## Jamming coverage of dissociative halogenation on a row

In the modification half-cycle of a model atomic layer etch, halogen molecules X₂ arrive at a row of equivalent surface sites on a semiconductor. A molecule adsorbs if it meets two adjacent vacant sites; it dissociates and places one atom X on each. The premises are:

1. The row is empty at the start.
2. At any moment, all adjacent vacant pairs are equally likely to receive the next molecule.
3. Adsorbed atoms neither move nor desorb, and no other reaction fills or empties a site.

The coverage $\theta$ is the fraction of sites that carry an atom X. The process stops, or jams, when no two adjacent sites are vacant. Every vacancy that remains is then isolated. For a long row the jamming coverage is

$$\theta_J = 1-e^{-2},$$

which is 0.8647.

### First derivation: kinetics of vacant runs

Take an infinite row. Let each adjacent pair of sites be struck at the same rate $r(t)$, independently of all other pairs, and define the dimensionless exposure $\tau=\int_0^t r(t')\,dt'$. A strike succeeds if both sites are vacant. Let $E_n(\tau)$ be the probability that $n$ specified consecutive sites are all vacant, whatever the state of the sites beyond them. By translation invariance $E_n$ does not depend on where the run lies. The coverage is $\theta=1-E_1$, and the empty start gives $E_n(0)=1$.

A vacant run of $n$ sites is destroyed in two ways.

- A molecule lands on a pair inside the run. There are $n-1$ such pairs, and each contributes a loss $E_n$ per unit exposure.
- A molecule lands on a pair that straddles one end of the run. This requires the neighbour outside that end to be vacant as well, so that $n+1$ consecutive sites are vacant. The two ends together contribute $2E_{n+1}$.

No process creates vacancies, so

$$\frac{dE_n}{d\tau}=-(n-1)E_n-2E_{n+1},\qquad n\ge 1 .$$

Each equation contains the next unknown. The loss from the interior pairs suggests the trial form

$$E_n(\tau)=e^{-(n-1)\tau}\,\varphi(\tau),\qquad \varphi(0)=1 .$$

Insertion gives

$$e^{-(n-1)\tau}\left[\varphi'-(n-1)\varphi\right]=-(n-1)e^{-(n-1)\tau}\varphi-2e^{-n\tau}\varphi .$$

The terms in $n-1$ cancel. Division by $e^{-(n-1)\tau}$ leaves the same equation for every $n$:

$$\varphi'=-2e^{-\tau}\varphi .$$

Its solution with $\varphi(0)=1$ is

$$\varphi(\tau)=\exp\left[-2\left(1-e^{-\tau}\right)\right].$$

The trial form therefore satisfies the whole hierarchy and its initial conditions. It is also the sole solution made of probabilities. To see this, let $\delta_n$ be the difference of two such solutions. Then $\delta_n(0)=0$, $|\delta_n|\le 1$, and

$$\delta_n(\tau)=-2\int_0^\tau e^{-(n-1)(\tau-s)}\delta_{n+1}(s)\,ds .$$

Since the exponential is at most 1, applying this relation $m$ times gives $|\delta_n(\tau)|\le(2\tau)^m/m!$. The bound tends to zero as $m\to\infty$, so $\delta_n=0$.

The coverage at exposure $\tau$ is thus

$$\theta(\tau)=1-\exp\left[-2\left(1-e^{-\tau}\right)\right].$$

As $\tau\to\infty$, $E_2=e^{-\tau}\varphi\to0$, so no vacant pairs survive, while $E_1\to e^{-2}$. Hence $\theta_J=1-e^{-2}$.

The coverage rises steeply at first and then levels off towards $\theta_J$, as the probability $E_2$ that a given adjacent pair is vacant falls towards zero. Both quantities are plotted against the exposure $\tau$ for the infinite, initially empty row.

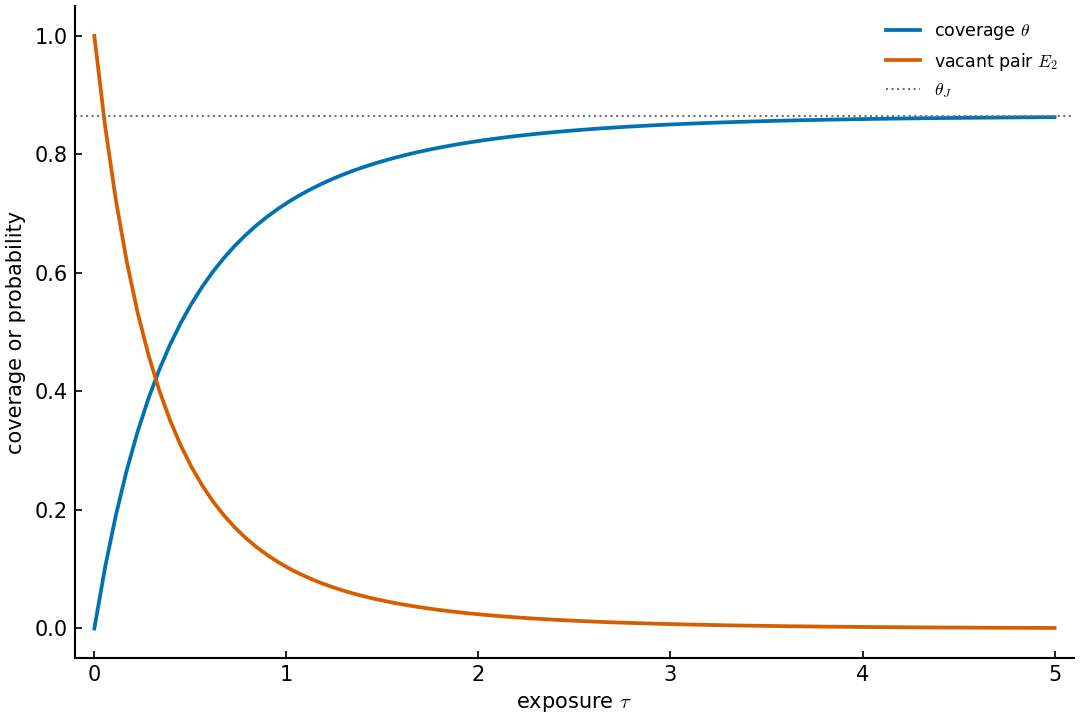

### Second derivation: recursion on finite rows

This route uses the order of adsorption and no rates. Let $V_n$ be the mean number of vacancies left at jamming on an open row of $n$ sites, that is, a row whose two ends have no available neighbour. Clearly $V_0=0$ and $V_1=1$.

For $n\ge2$ the first molecule chooses one of $n-1$ pairs with equal probability. It leaves an open row of $k$ sites on its left and one of $n-2-k$ sites on its right, with $k=0,1,\dots,n-2$. No later molecule can bridge the occupied pair. Within each part, the next molecule to land there again chooses uniformly among the vacant pairs of that part. Each part therefore jams like a separate open row, and

$$(n-1)V_n=\sum_{k=0}^{n-2}\left(V_k+V_{n-2-k}\right)=2\sum_{k=0}^{n-2}V_k .$$

Define $G(x)=\sum_{n\ge0}V_nx^n$. Since $0\le V_n\le n$, the series converges for $|x|<1$. Multiply the recursion by $x^n$ and sum over $n\ge2$. The left side becomes $xG'-G$, because the terms $n=0$ and $n=1$ vanish. On the right, partial sums correspond to the factor $1/(1-x)$. Thus

$$xG'-G=\frac{2x^2}{1-x}\,G .$$

For $0<x<1$ this is

$$\frac{G'}{G}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration, with the constant fixed by $G= x+\dots$ at small $x$, gives

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

Because $x/(1-x)^2=\sum_n n x^n$, the coefficient of $x^n$ is

$$V_n=\sum_{k=0}^{n}\frac{(-2)^k}{k!}\,(n-k).$$

If the sum is extended to infinity, the identities $\sum_k(-2)^k/k!=e^{-2}$ and $\sum_k k(-2)^k/k!=-2e^{-2}$ give $(n+2)e^{-2}$. For $n\ge3$ the added terms alternate in sign and decrease in magnitude, so their sum is no larger than the first of them:

$$\left|V_n-(n+2)e^{-2}\right|\le\frac{2^{n+1}}{(n+1)!}.$$

Therefore $V_n/n\to e^{-2}$, and the mean jamming coverage tends to $1-e^{-2}$.

On a periodic row of $N$ sites, the first molecule leaves an open row of $N-2$ sites. The mean number of vacancies is $V_{N-2}$, which equals $Ne^{-2}$ within $2^{N-1}/(N-1)!$. The end correction $2e^{-2}$ of the open row exactly replaces the two sites taken by the first molecule.

### Fluctuations from the same recursion

A simulation yields a random number of vacancies, so a test needs its variance. Let $Q_n$ be the mean square of the number of vacancies on an open row of $n$ sites. To justify independence of the two parts, attach an independent random rank to every pair and attempt the pairs in order of rank. This reproduces uniform choice among vacant pairs. After the first adsorption, the two parts depend on disjoint sets of ranks, so their final vacancy numbers are independent. Squaring their sum and averaging gives

$$(n-1)Q_n=2\sum_{k=0}^{n-2}Q_k+2\sum_{k=0}^{n-2}V_kV_{n-2-k},\qquad Q_0=0,\quad Q_1=1 .$$

With $K(x)=\sum_nQ_nx^n$ this becomes

$$xK'-K=\frac{2x^2}{1-x}K+2x^2G^2 .$$

Set $K=Gw$. The equation for $G$ removes the terms without $w'$, leaving

$$w'=2xG=\frac{2x^2e^{-2x}}{(1-x)^2},\qquad w(0)=1,$$

whose solution is $w=e^{-2x}(1+x)/(1-x)$. Hence

$$K(x)=\frac{x(1+x)}{(1-x)^3}\,e^{-4x},\qquad Q_n=\sum_{k=0}^{n}\frac{(-4)^k}{k!}(n-k)^2 ,$$

since $x(1+x)/(1-x)^3=\sum_n n^2x^n$. Extending the sum to infinity gives $e^{-4}(n+2)(n+6)$. For $n\ge15$ the added terms alternate and decrease, and their sum is at most $4^{n+1}/(n+1)!$ in magnitude. Apart from these factorially small tails, the variance on the open row is

$$e^{-4}\left[(n+2)(n+6)-(n+2)^2\right]=4(n+2)e^{-4}.$$

For the periodic row, $n=N-2$ gives the variance $4Ne^{-4}$. The standard deviation of the coverage in one run is

$$\sigma_\theta=\frac{2e^{-2}}{\sqrt N}.$$

It vanishes as $N\to\infty$. By Chebyshev's inequality, the coverage of a single long row then converges in probability to $\theta_J$.

### Kinetic Monte Carlo test

A simulation of the model keeps a list of all vacant pairs, chooses one uniformly, fills it, and deletes from the list every pair that shares a site with it. The run ends when the list is empty.

For small periodic rows, the recursion gives these mean coverages, $1-V_{N-2}/N$:

| Sites $N$ | Mean jamming coverage |
|---|---|
| 5 | 4/5 |
| 6 | 8/9 |
| 7 | 6/7 |
| 8 | 13/15 |

The row with $N=6$ reveals a faulty rule. Suppose that a program chooses a vacant site uniformly and then one of its vacant neighbours uniformly. After the first molecule, four sites in a line remain. The middle pair is chosen with probability $2\times\frac14\times\frac12=\frac14$, instead of $\frac13$. Two vacancies result from that choice and none from the others, so the faulty program gives a mean coverage of 11/12 instead of 8/9.

For a periodic row of 10000 sites, the prediction for one run is:

| Quantity | Value |
|---|---|
| Mean number of vacancies | 1353.4 |
| Standard deviation of that number | 27.1 |
| Mean coverage | 0.8647 |
| Standard deviation of the coverage | 0.0027 |

At this length, the factorial tails alter the mean and the variance of the vacancy number by less than $10^{-1000}$.

The average over 100 independent runs has a standard error of 0.00027. By Chebyshev's inequality, a correct program yields an average five or more standard errors from the mean with probability at most 1/25. The corresponding acceptance interval runs from 0.8633 to 0.8660.

### What each route assumes

Both routes assume an initially empty row, adsorption on adjacent vacant pairs, equal probability for all such pairs, and no diffusion or desorption.

**The kinetic route** further assumes an infinite, translation-invariant row and independent strikes at a common rate $r(t)$. The rate may vary in time, but the total exposure $\int_0^\infty r\,dt$ must diverge for the row to jam. In return, the route gives the coverage at every exposure.

**The recursive route** needs neither a rate law nor translation invariance. It assumes a finite row, on which adsorption continues until no vacant pair is left, and reaches the long row through the limit $n\to\infty$. It relies on an occupied pair separating the row into two parts that no later molecule can connect. In return, it gives the finite-row means and, with the independence of the two parts, the variance.